MARGIN COMMENTS ON THE GIBBS–THOMSON SOLUBILITY

The lines under comment:

"A sphere of pure solute with radius R is in equilibrium with a dilute solution of concentration c(R) = c_e exp(l/R), where l = 2γΩ/(kT). For R much larger than l this becomes c(R) ≈ c_e (1 + l/R). A matrix held at c > c_e is in equilibrium with a sphere of radius R* = l/ln(c/c_e). For a cylinder or a monolayer island the factor 2 becomes 1."

Here γ is the interface free energy per area, Ω the volume per atom in the particle, k the Boltzmann constant, T the temperature, and c_e the concentration in equilibrium with a flat interface.

[1] At "a sphere of pure solute": the premises about the particle

The particle holds N solute atoms and no others. Each takes the same volume Ω, whatever the pressure, so that NΩ = 4πR³/3. Temperature and external pressure are fixed. The interface is sharp, and γ depends neither on its orientation nor on R. No elastic energy is stored in the particle or around it. The Gibbs free energy of the particle with its interface is then

G_p(N) = N g + γ A(N), A = 4πR²,

where g is the free energy per atom of the bulk solute phase at the external pressure.

[2] At "in equilibrium": which variation is meant

The total number of solute atoms is fixed. The permitted change is the transfer of an atom from the solution to the particle or back. Equilibrium requires that the total free energy be stationary under this transfer:

d G_p/dN = μ,

where μ is the free energy that the solution gains when it receives one solute atom. The two sides are worked out in comments 3 to 5.

[3] At "a dilute solution": where the logarithm comes from

Let the solution contain n solute atoms and M solvent atoms on n + M equivalent sites. Dilution enters as the premise that the solute atoms do not interact, so each contributes the same free energy ε apart from the arrangement. The number of arrangements is

w(n) = (n + M)!/(n! M!).

Adding the last of the n solute atoms at fixed M multiplies this number by

w(n)/w(n − 1) = (n + M)/n = 1/x,

where x = n/(n + M) is the site fraction of solute after the addition. The arrangement free energy is −kT ln w, hence

μ = ε + kT ln x.

No Stirling approximation has been used, because the ratio of the factorials cancels term by term.

If every site takes the same volume v, whatever the composition, the concentration per volume is c = x/v. Ratios of concentrations are then ratios of site fractions, and c/c_e = x/x_e.

[4] At the same words: the count for adatoms on a surface

For a monolayer island the "solution" is the gas of adatoms on the terrace. Take a lattice of sites, each of which is empty, holds an adatom, or is covered by one island atom. Let M now be the number of empty sites. When an adatom joins the island, the number of adatoms falls by one and the number of covered sites rises by one. The total is fixed, so M stays the same.

The count of comment 3 therefore applies unchanged, with empty sites in the role of solvent atoms. The fraction x is taken over the sites that the island leaves uncovered. The island itself is held at a fixed position and in a fixed shape, so it adds no arrangements of its own.

[5] At the factor 2: marginal cost, not average cost

From NΩ = 4πR³/3 the radius follows as a function of N, and the area becomes

A(N) = (4π)^(1/3) (3NΩ)^(2/3).

Its derivative is two thirds of A/N. Since A/N = 4πR² · Ω/(4πR³/3) = (3/R)Ω,

dA/dN = (2/R)Ω.

The same follows from dA = 8πR dR and dN = 4πR² dR/Ω. The interface energy per atom, averaged over the particle, is 3γΩ/R. The cost of one further atom is 2γΩ/R. The equilibrium condition of comment 2 compares the free energy before and after a transfer, so it contains the second quantity:

d G_p/dN = g + 2γΩ/R.

[6] At "c_e": the reference that removes g and ε

For a flat interface R tends to infinity and the term 2γΩ/R vanishes. The equilibrium condition then reads

g = ε + kT ln x_e.

This defines x_e, and with it c_e = x_e/v. The two unknown free energies g and ε enter through their difference, and that difference is fixed by c_e.

[7] At "c(R) = c_e exp(l/R)": the assembly

For finite R, comments 2, 3 and 5 give

g + 2γΩ/R = ε + kT ln x(R).

Subtracting the flat-interface condition of comment 6 gives

2γΩ/R = kT ln[x(R)/x_e] = kT ln[c(R)/c_e].

Division by kT and exponentiation yield

c(R) = c_e exp(l/R), l = 2γΩ/(kT).

The exponential is therefore the direct result of the stated premises, and the linear form is an approximation to it. Since γ, Ω and kT are positive, c(R) exceeds c_e and falls as R grows.

[8] At the same formula: the pressure route is the same term

The result can also be reached through the pressure inside the particle. For a fluid particle with interface tension γ, the Young–Laplace law gives an excess pressure Δp = 2γ/R. At constant temperature the chemical potential of a pure phase changes by dμ = Ω dp. With constant Ω, integration from the external pressure p to p + Δp gives

μ_inside = g + Ω Δp = g + 2γΩ/R.

This equals the derivative found in comment 5. The pressure term and the area term are two descriptions of one contribution. Entering both would give 4γΩ/R and a length l twice too large.

[9] At the derivative with respect to N: atoms come one at a time

A real transfer changes N by one, not by an infinitesimal amount. The area A(N) is proportional to N^(2/3), so its slope decreases with N. By the mean value theorem the difference A(N + 1) − A(N) equals the slope at some point between N and N + 1. Hence

A(N + 1) − A(N) = (2/R′)Ω,

where R′ lies between the radii of the particles with N and N + 1 atoms. The formula thus holds for whole atoms too, if R is read as a radius inside this interval.

[10] At "solubility": what curvature does to the dissolution energy

Insert x_e from comment 6 into the result:

x(R) = exp[−(ε − g − 2γΩ/R)/(kT)].

Taking an atom out of the flat bulk phase and placing it on a given site of the solution costs ε − g. Taking it out of the small particle costs less by 2γΩ/R, because interface disappears with it. If ε, g, γ and Ω are taken as independent of temperature, a plot of ln x(R) at fixed R against 1/(kT) is a straight line with slope −(ε − g − 2γΩ/R). The curve for a small particle is then less steep than that for the flat interface by 2γΩ/R.

[11] At "≈": the error of the linear form

Write u = l/R. The linear form replaces exp(u) by 1 + u. Relative to the full result its shortfall is

1 − (1 + u) exp(−u) = ∫₀ᵘ t exp(−t) dt.

Differentiation confirms this: both sides have the derivative u exp(−u), and both vanish at u = 0. For t > 0 the factor exp(−t) lies between 0 and 1, so the shortfall lies between 0 and u²/2. The linear form therefore gives too small a solubility. Its relative error stays below a chosen bound δ whenever R ≥ l/√(2δ).

[12] At "R* = l/ln(c/c_e)": inversion, and what the linear form does to it

Let the matrix be so large that exchange with one particle leaves its concentration c unchanged. Setting c(R*) = c and taking the logarithm gives

l/R* = ln(c/c_e), R* = l/ln(c/c_e).

A positive finite radius requires c > c_e. At c = c_e the radius is infinite, and below c_e no particle is in equilibrium with the matrix.

Define the relative supersaturation s = c/c_e − 1. The linear form would give the radius l/s. Since ln(1 + s) = ∫₀ˢ dt/(1 + t) is smaller than s for s > 0, the radius l/s is smaller than R*. For small s, ln(1 + s) = s − s²/2 + …, and therefore

R* − l/s = l [1/ln(1 + s) − 1/s] → l/2 as s → 0.

The relative difference vanishes in this limit, since R* itself grows without bound. The absolute difference does not vanish.

[13] At "is in equilibrium with": the equilibrium is unstable

Let the same large matrix supply all the atoms of the particle, and let the free energy of comment 1 be used down to N = 0. Forming the particle changes the total free energy by

W(N) = N (g − μ) + γA(N) = −N kT ln(c/c_e) + γA(N).

The slope is

dW/dN = kT [l/R − ln(c/c_e)] = kT l (1/R − 1/R*).

It is positive for R < R* and negative for R > R*. So W has a maximum at R*, not a minimum. A particle smaller than R* lowers the free energy by losing atoms, and a larger one by gaining them.

The height of the maximum follows from N* kT ln(c/c_e) = [(4πR*³/3)/Ω] · 2γΩ/R* = 8πγR*²/3:

W* = 4πγR*² − 8πγR*²/3 = 4πγR*²/3.

This is one third of the interface energy of the particle.

[14] At "c(R)": why two particles of different radius cannot both be in equilibrium with one matrix

Take two spheres with R₁ < R₂ in the same matrix. Moving one atom from the first to the second, with N treated as continuous, changes the free energy by

ΔG = 2γΩ (1/R₂ − 1/R₁) < 0.

The solution enters as an intermediate station, and its free energy drops out because it ends in its initial state. The transfer from the smaller to the larger sphere is thus favoured for every value of c. This is the driving force of Ostwald ripening. It agrees with comment 7, which gives the higher equilibrium concentration at the smaller sphere.

[15] At "pure": the change for a compound particle

Let the particle be a compound with q solute atoms and p solvent atoms in each formula unit of volume Ω_f. Equilibrium now concerns the transfer of a whole formula unit. The count of comment 3 with the two species exchanged gives the solvent a term kT ln(1 − x), provided its other free energy per atom is also constant. Subtracting the flat-interface condition leaves

q ln(x/x_e) + p ln[(1 − x)/(1 − x_e)] = 2γΩ_f/(R kT).

When x and x_e both tend to zero at a fixed ratio, the second logarithm vanishes. In this dilute limit

c(R) = c_e exp[2γΩ_f/(q R kT)].

The volume in the exponent is the particle volume per solute atom, Ω_f/q. For a pure particle p = 0 and q = 1, and Ω returns.

[16] At "the factor 2 becomes 1": cylinder and island

For a cylinder of fixed length L, whose end faces carry no energy, NΩ = πR²L and A = 2πRL. Then dN = 2πRL dR/Ω and dA = 2πL dR, so that

dA/dN = Ω/R.

A monolayer island of the same crystal as its substrate covers as much surface as it exposes on top. In the model its excess free energy is therefore assigned to its edge. Let β be the edge free energy per length, independent of direction and radius, and a the area per island atom. For a disc, Na = πR² and the edge length is P = 2πR, so

d(βP)/dN = 2πβ dR/(2πR dR/a) = βa/R.

With the adatom count of comment 4, the steps of comments 6 and 7 carry over:

c(R) = c_e exp(l₂/R), l₂ = βa/(kT), R* = l₂/ln(c/c_e).

Here c is the number of adatoms per uncovered area. The factor 1 belongs to the geometry: a disc has one direction of curvature in its plane, and a sphere has two. The line energy β must not be mixed with γ, since β is an energy per length and a is an area.

The argument of comment 13 also carries over. The maximum of the formation free energy is

W* = 2πβR* − (πR*²/a)(βa/R*) = πβR*,

which is half of the edge energy, where the sphere had one third.

[17] At "island": a hexagon instead of a disc

On a surface with threefold or sixfold symmetry a hexagon is a natural alternative shape for the model. Let all six edges have the same β, let the corners cost nothing, and let the island keep its regular shape as it grows. If r is the distance from the centre to an edge, the side is 2r/√3, the perimeter is P = 4√3 r, and the area is Na = Pr/2 = 2√3 r². Hence

d(βP)/dN = 4√3 β dr/(4√3 r dr/a) = βa/r.

The disc formulas for c(R) and R* remain valid if R is replaced by the distance r. The distance from centre to corner would not serve, as it is larger than r.

[18] A monolayer Ag island on Ag(111)

Consider a circular monolayer island in the model of comments 4 and 16, at 300 K. The edge free energy is assumed to be β = 0.25 eV/nm and the area per atom is assumed to be a = 0.07 nm². The results below belong to this model of Ag on Ag(111). Let the adatom density on the terrace be held at c/c_e = 1.2.

The capillary length is

l₂ = βa/(kT) = 0.677 nm.

The radius in equilibrium with the terrace is

R* = l₂/ln(c/c_e) = 3.71 nm,

and the island contains N* = πR*²/a = 619 atoms.

The linear form would give l₂/s = 3.38 nm with s = c/c_e − 1. An island of that smaller radius is in equilibrium with c/c_e = 1.22, according to the exponential law, and so it would shrink on this terrace.

The linear form lies below the exponential law, most clearly for small islands, and so it crosses the terrace value c/c_e = 1.2 at a smaller radius. The curves show c(R)/c_e against the island radius R for both forms, with T = 300 K, β = 0.25 eV/nm and a = 0.07 nm² held fixed.

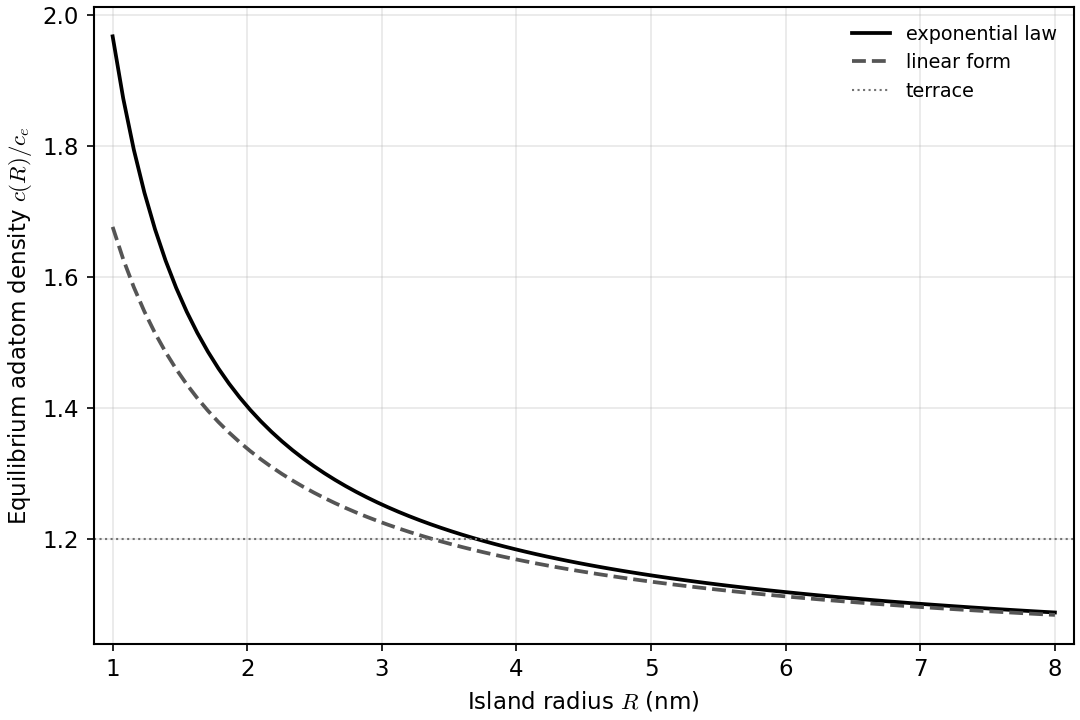

The discreteness of comment 9 can be checked on the same island. Adding one whole atom raises the edge energy by 0.1822 kT, while the supersaturation supplies ln(c/c_e) = 0.1823 in units of kT. The gain slightly exceeds the cost, as it must just beyond the maximum of W. The height of that maximum is W* = πβR* = 2.92 eV.